\section{Criterion for a viscosity maximum in a binary carrier--precursor mixture}

\subsection{Premises and conventions}

Gas 1 is the carrier and gas 2 the precursor. Their molar masses are $M_1$ and $M_2$, their mole fractions $x_1$ and $x_2$ with $x_1+x_2=1$, and their pure-gas viscosities $\eta_1>0$ and $\eta_2>0$, both taken at the mixture temperature. The gas is dilute, so that the viscosities do not depend on pressure, and its composition is fixed: no reaction is considered. The mixture viscosity is taken to obey Wilke's rule,
\begin{equation}
\eta=\frac{x_1\eta_1}{x_1+x_2\phi_{12}}+\frac{x_2\eta_2}{x_2+x_1\phi_{21}},
\label{eq:wilke}
\end{equation}
with the coefficients
\begin{equation}
\phi_{ij}=\frac{\left[1+(\eta_i/\eta_j)^{1/2}(M_j/M_i)^{1/4}\right]^2}{\sqrt{8\,(1+M_i/M_j)}} .
\label{eq:phi}
\end{equation}
Everything below is a property of this rule. A trace of gas 2 is said to raise the viscosity of gas 1 if $\eta>\eta_1$ for all sufficiently small $x_2>0$; the same wording applies with the labels exchanged.

The result to be derived has two parts.
\begin{enumerate}
\item A trace of gas 2 raises the viscosity of gas 1 if and only if $\phi_{12}^2<M_2/M_1$. A trace of gas 1 raises the viscosity of gas 2 if and only if $\phi_{21}^2<M_1/M_2$.
\item The viscosity has a strict maximum at an interior composition if and only if both inequalities hold. This maximum is unique.
\end{enumerate}

\subsection{Reduction to three positive numbers}

Define
\begin{equation}
\beta=\sqrt{\frac{M_2}{M_1}},\qquad
s=\sqrt{\beta\,\frac{\eta_1}{\eta_2}},\qquad
q=\frac{(1+s)^2}{\sqrt{8\,(1+\beta^2)}} .
\label{eq:defs}
\end{equation}
The term added to 1 in the bracket of $\phi_{12}$ is $(\eta_1/\eta_2)^{1/2}\beta^{1/2}=s$, and the corresponding term of $\phi_{21}$ is its reciprocal, $1/s$. Since $1+M_1/M_2=(1+\beta^2)/\beta^2$ and $1+M_2/M_1=1+\beta^2$, Eq.~(\ref{eq:phi}) becomes
\begin{equation}
\phi_{12}=\beta q,\qquad \phi_{21}=\frac{q}{s^2}.
\label{eq:phired}
\end{equation}
All quantities are positive, so square roots may be taken in the two inequalities of the result:
\begin{equation}
\phi_{12}^2<\frac{M_2}{M_1}\;\Longleftrightarrow\; q<1,
\qquad
\phi_{21}^2<\frac{M_1}{M_2}\;\Longleftrightarrow\; \beta q<s^2 .
\label{eq:equiv}
\end{equation}

For $x_2<1$ let $r=x_2/x_1$. This ratio increases strictly with $x_2$, from 0 at pure gas 1 towards infinity at pure gas 2. Dividing the numerators and denominators of Eq.~(\ref{eq:wilke}) by $x_1$, and using $\eta_2=\eta_1\beta/s^2$ from Eq.~(\ref{eq:defs}), gives
\begin{equation}
\frac{\eta}{\eta_1}=\frac{1}{1+\beta q r}+\frac{\beta r}{s^2r+q}.
\label{eq:red}
\end{equation}
At $r=0$ the right-hand side is 1. As $r\to\infty$ it tends to $\beta/s^2=\eta_2/\eta_1$, as it must.

\subsection{Sign of the composition derivative}

The derivative of the first term of Eq.~(\ref{eq:red}) is $-\beta q/(1+\beta q r)^2$. That of the second is $\beta[(s^2r+q)-s^2r]/(s^2r+q)^2=\beta q/(s^2r+q)^2$. Hence
\begin{equation}
\frac{1}{\eta_1}\frac{d\eta}{dr}=\beta q\left[\frac{1}{(s^2r+q)^2}-\frac{1}{(1+\beta q r)^2}\right].
\label{eq:deriv}
\end{equation}
Both denominators are squares of positive numbers. The derivative is therefore positive exactly when $s^2r+q<1+\beta q r$, that is, when
\begin{equation}
(s^2-\beta q)\,r<1-q .
\label{eq:sign}
\end{equation}
It vanishes when the two sides are equal and is negative when the inequality is reversed. Whether the viscosity is monotonic in composition or has a strict interior extremum is thus decided by the signs of $1-q$ and $s^2-\beta q$, the two differences that appear in Eq.~(\ref{eq:equiv}).

At pure gas 1, $dr/dx_2=1$, and Eq.~(\ref{eq:deriv}) gives the initial slope
\begin{equation}
\left.\frac{d\eta}{dx_2}\right|_{x_2=0}=\frac{\eta_2}{\phi_{21}}-\eta_1\phi_{12}=\eta_1\beta\left(\frac1q-q\right).
\label{eq:slope}
\end{equation}
It is positive for $q<1$ and negative for $q>1$. The borderline $q=1$, where the slope vanishes, is not decided by Eq.~(\ref{eq:slope}); the next step settles it.

\subsection{Both inequalities fail for identical parameters alone}

Suppose that both inequalities fail, so that $q\ge1$ and $\beta q\ge s^2$. Inserting $q$ from Eq.~(\ref{eq:defs}), squaring and rearranging turns these into
\begin{equation}
\frac{1}{1+\beta^2}\ge\frac{8}{(1+s)^4},
\qquad
\frac{\beta^2}{1+\beta^2}\ge\frac{8s^4}{(1+s)^4}.
\label{eq:fail}
\end{equation}
The left-hand sides add up to 1, and therefore
\begin{equation}
(1+s)^4\ge 8\,(1+s^4).
\label{eq:sum}
\end{equation}
Expansion and factorisation, however, give
\begin{equation}
8\,(1+s^4)-(1+s)^4=(s-1)^2\,(7s^2+10s+7)\ge0 .
\label{eq:factor}
\end{equation}
Since the second factor is positive for $s>0$, Eqs.~(\ref{eq:sum}) and (\ref{eq:factor}) are compatible only for $s=1$. The first inequality in Eq.~(\ref{eq:fail}) then requires $\beta^2\le1$ and the second requires $\beta^2\ge1$, so $\beta=1$. From Eq.~(\ref{eq:defs}) it follows that $M_1=M_2$, $\eta_1=\eta_2$ and $q=1$. In this case Eq.~(\ref{eq:red}) reduces to $\eta=\eta_1$ at every composition.

\subsection{Classification and proof of the criterion}

Equation~(\ref{eq:sign}) leaves four cases.
\begin{enumerate}
\item If $q<1$ and $\beta q<s^2$, the viscosity rises with $r$ up to
\begin{equation}
r^*=\frac{1-q}{s^2-\beta q}>0
\label{eq:rstar}
\end{equation}
and falls beyond it. There is one interior maximum, and it exceeds both pure-gas values.
\item If $q<1$ and $\beta q\ge s^2$, the left-hand side of Eq.~(\ref{eq:sign}) is never positive while the right-hand side is positive. The viscosity rises strictly from $\eta_1$ to $\eta_2$.
\item If $q\ge1$ and $\beta q<s^2$, the left-hand side is positive for every $r>0$ while the right-hand side is not. The viscosity falls strictly from $\eta_1$ to $\eta_2$.
\item If $q\ge1$ and $\beta q\ge s^2$, the preceding subsection shows that the viscosity is constant.
\end{enumerate}

A trace of gas 2 raises the viscosity of gas 1 in cases 1 and 2 and in no other, which are the cases with $q<1$. A trace of gas 1 raises the viscosity of gas 2 in cases 1 and 3 and in no other, which are the cases with $\beta q<s^2$. A strict interior maximum occurs in case 1 alone. With the equivalences of Eq.~(\ref{eq:equiv}) both parts of the result are proved, including the borderline $q=1$. The list also shows that Wilke's rule never produces a strict interior minimum.

Two consequences follow from the same list. First, let $\eta_2\ge\eta_1$. Case 3 is then excluded, because it requires $\eta_1>\eta_2$. The inequality $\phi_{21}^2<M_1/M_2$ therefore suffices for a maximum: the more viscous component decides. Secondly, let $\eta_1=\eta_2$ with $M_1\ne M_2$. Cases 2 and 3 are excluded because their end values differ, and case 4 because it requires equal masses. Two gases of equal viscosity and unequal mass thus have a mixture viscosity above that of either.

\subsection{Position and height of the maximum}

In case 1 the mole fraction at the maximum is $x_2^*=r^*/(1+r^*)$, or
\begin{equation}
x_2^*=\frac{1-q}{(1-q)+(s^2-\beta q)} .
\label{eq:xstar}
\end{equation}
Inserting $r^*$ in the two denominators of Eq.~(\ref{eq:red}) gives the same value for both,
\begin{equation}
1+\beta q r^*=s^2r^*+q=\frac{s^2-\beta q^2}{s^2-\beta q},
\end{equation}
and the maximum viscosity $\eta^*$ follows as
\begin{equation}
\frac{\eta^*}{\eta_1}=\frac{1+\beta r^*}{1+\beta q r^*}=\frac{s^2+\beta-2\beta q}{s^2-\beta q^2}.
\label{eq:etastar}
\end{equation}
The denominator is positive because $q<1$ implies $\beta q^2<\beta q<s^2$. Subtracting the pure-gas values yields
\begin{equation}
\frac{\eta^*-\eta_1}{\eta_1}=\frac{\beta(1-q)^2}{s^2-\beta q^2},
\qquad
\frac{\eta^*-\eta_2}{\eta_1}=\frac{(s^2-\beta q)^2}{s^2(s^2-\beta q^2)} .
\label{eq:excess}
\end{equation}
Both are positive, and each vanishes when the corresponding inequality of the criterion becomes an equality.

\subsection{The criterion as a window for the size ratio}

Solving $q<1$ and $\beta q<s^2$ for $s$ gives
\begin{equation}
\frac{1}{\left[8\,(1+\beta^{-2})\right]^{1/4}-1}<s<\left[8\,(1+\beta^2)\right]^{1/4}-1 .
\label{eq:window}
\end{equation}
The upper bound is the fourth root of $(1+s)^4<8(1+\beta^2)$. The lower one comes from $(1+1/s)^4<8(1+\beta^{-2})$; its denominator is positive because $8(1+\beta^{-2})>1$.

The parameter $s$ has a direct meaning for molecules modelled as smooth rigid spheres of diameter $d_i$ and molecular mass $m_i$. The first Chapman--Enskog approximation for such a gas at temperature $T$ is
\begin{equation}
\eta_i=\frac{5}{16\,d_i^2}\sqrt{\frac{m_i k_{\mathrm B}T}{\pi}} .
\label{eq:hs}
\end{equation}
Since $m_2/m_1=M_2/M_1=\beta^2$, one has $\eta_1/\eta_2=(d_2/d_1)^2/\beta$, and Eq.~(\ref{eq:defs}) gives
\begin{equation}
s=\frac{d_2}{d_1}.
\label{eq:sd}
\end{equation}
For rigid spheres, Eq.~(\ref{eq:window}) is therefore a window for the diameter ratio. Temperature cancels from $s$, $\beta$ and $q$, hence also from $x_2^*$, while $\eta^*$ grows as $\sqrt{T}$.

\subsection{Illustration: SiCl$_4$ added to H$_2$}

Let gas 1 be H$_2$ and gas 2 SiCl$_4$ at $T=1400$~K, with molecular masses 2.016~amu and 169.9~amu. Both are modelled as rigid spheres with assumed diameters $d_1=2.4$~\AA\ and $d_2=5.7$~\AA. The viscosities and the maximum below are results of this model.

Equation~(\ref{eq:hs}) gives $\eta_1=24.6$~$\mu$Pa\,s and $\eta_2=40.1$~$\mu$Pa\,s. The reduced parameters are $\beta=9.18$, $s=2.38$ and $q=0.436$, and Eq.~(\ref{eq:phired}) gives $\phi_{12}=4.00$ and $\phi_{21}=0.0773$. The two inequalities of the criterion, each divided by its right-hand side, read
\begin{equation}
\phi_{12}^2\,\frac{M_1}{M_2}=0.190<1,
\qquad
\phi_{21}^2\,\frac{M_2}{M_1}=0.504<1 .
\end{equation}
Both hold, so the mixture has an interior viscosity maximum. Equations~(\ref{eq:xstar}) and (\ref{eq:etastar}) place it at
\begin{equation}
x_2^*=0.256,\qquad \eta^*=43.1\ \mu\mathrm{Pa\,s}.
\end{equation}
This is 1.75 times the viscosity of the pure carrier and 7.5\% above that of the pure precursor. On either side of the maximum, Eq.~(\ref{eq:wilke}) gives 40.7~$\mu$Pa\,s at $x_2=0.1$ and 42.1~$\mu$Pa\,s at $x_2=0.5$.

The window of Eq.~(\ref{eq:window}) shows how far the conclusion depends on the assumed diameters. For this mass ratio it is $1.46<s<4.11$. With $d_1$ held at its assumed value, the model has a viscosity maximum for every $d_2$ between 3.49~\AA\ and 9.87~\AA.

The assumed diameter $d_2=5.7$~\AA, inside this window, is compared with 3~\AA, below it, and 11~\AA, above it, in a plot of the mixture viscosity against $x_2$, with the two masses, $d_1=2.4$~\AA\ and $T=1400$~K held fixed. Each curve is divided by the larger of its two pure-gas viscosities, so that an interior maximum shows as a rise above 1. Only the curve for the diameter inside the window has one; the viscosity rises throughout for the smallest diameter and falls throughout for the largest.

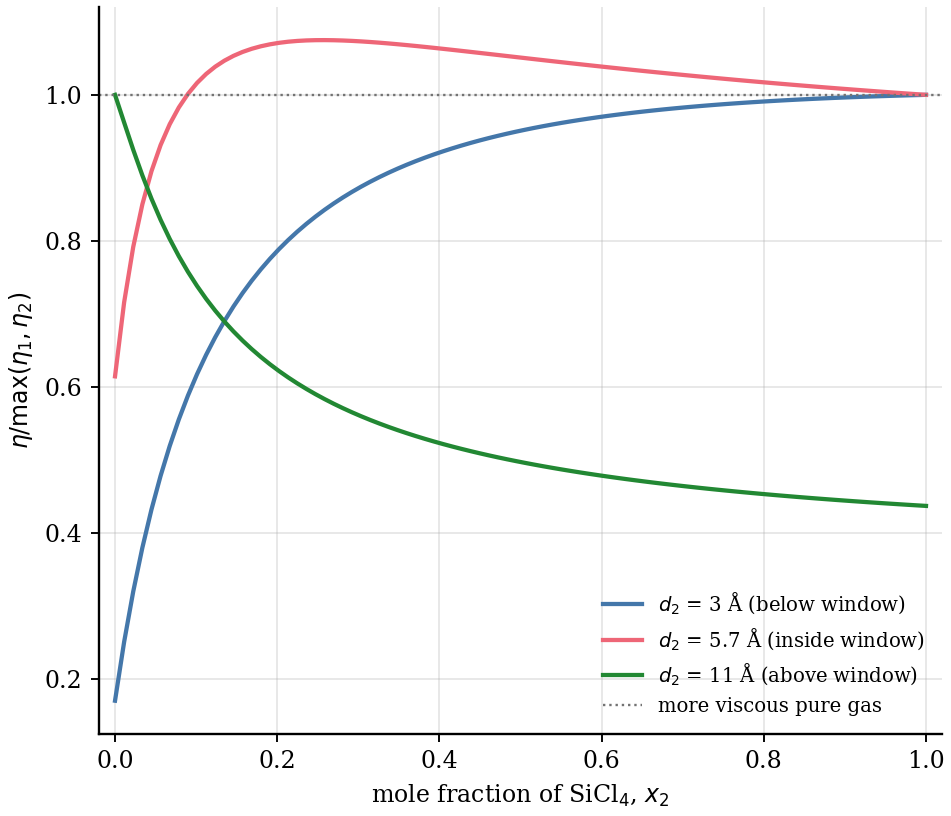

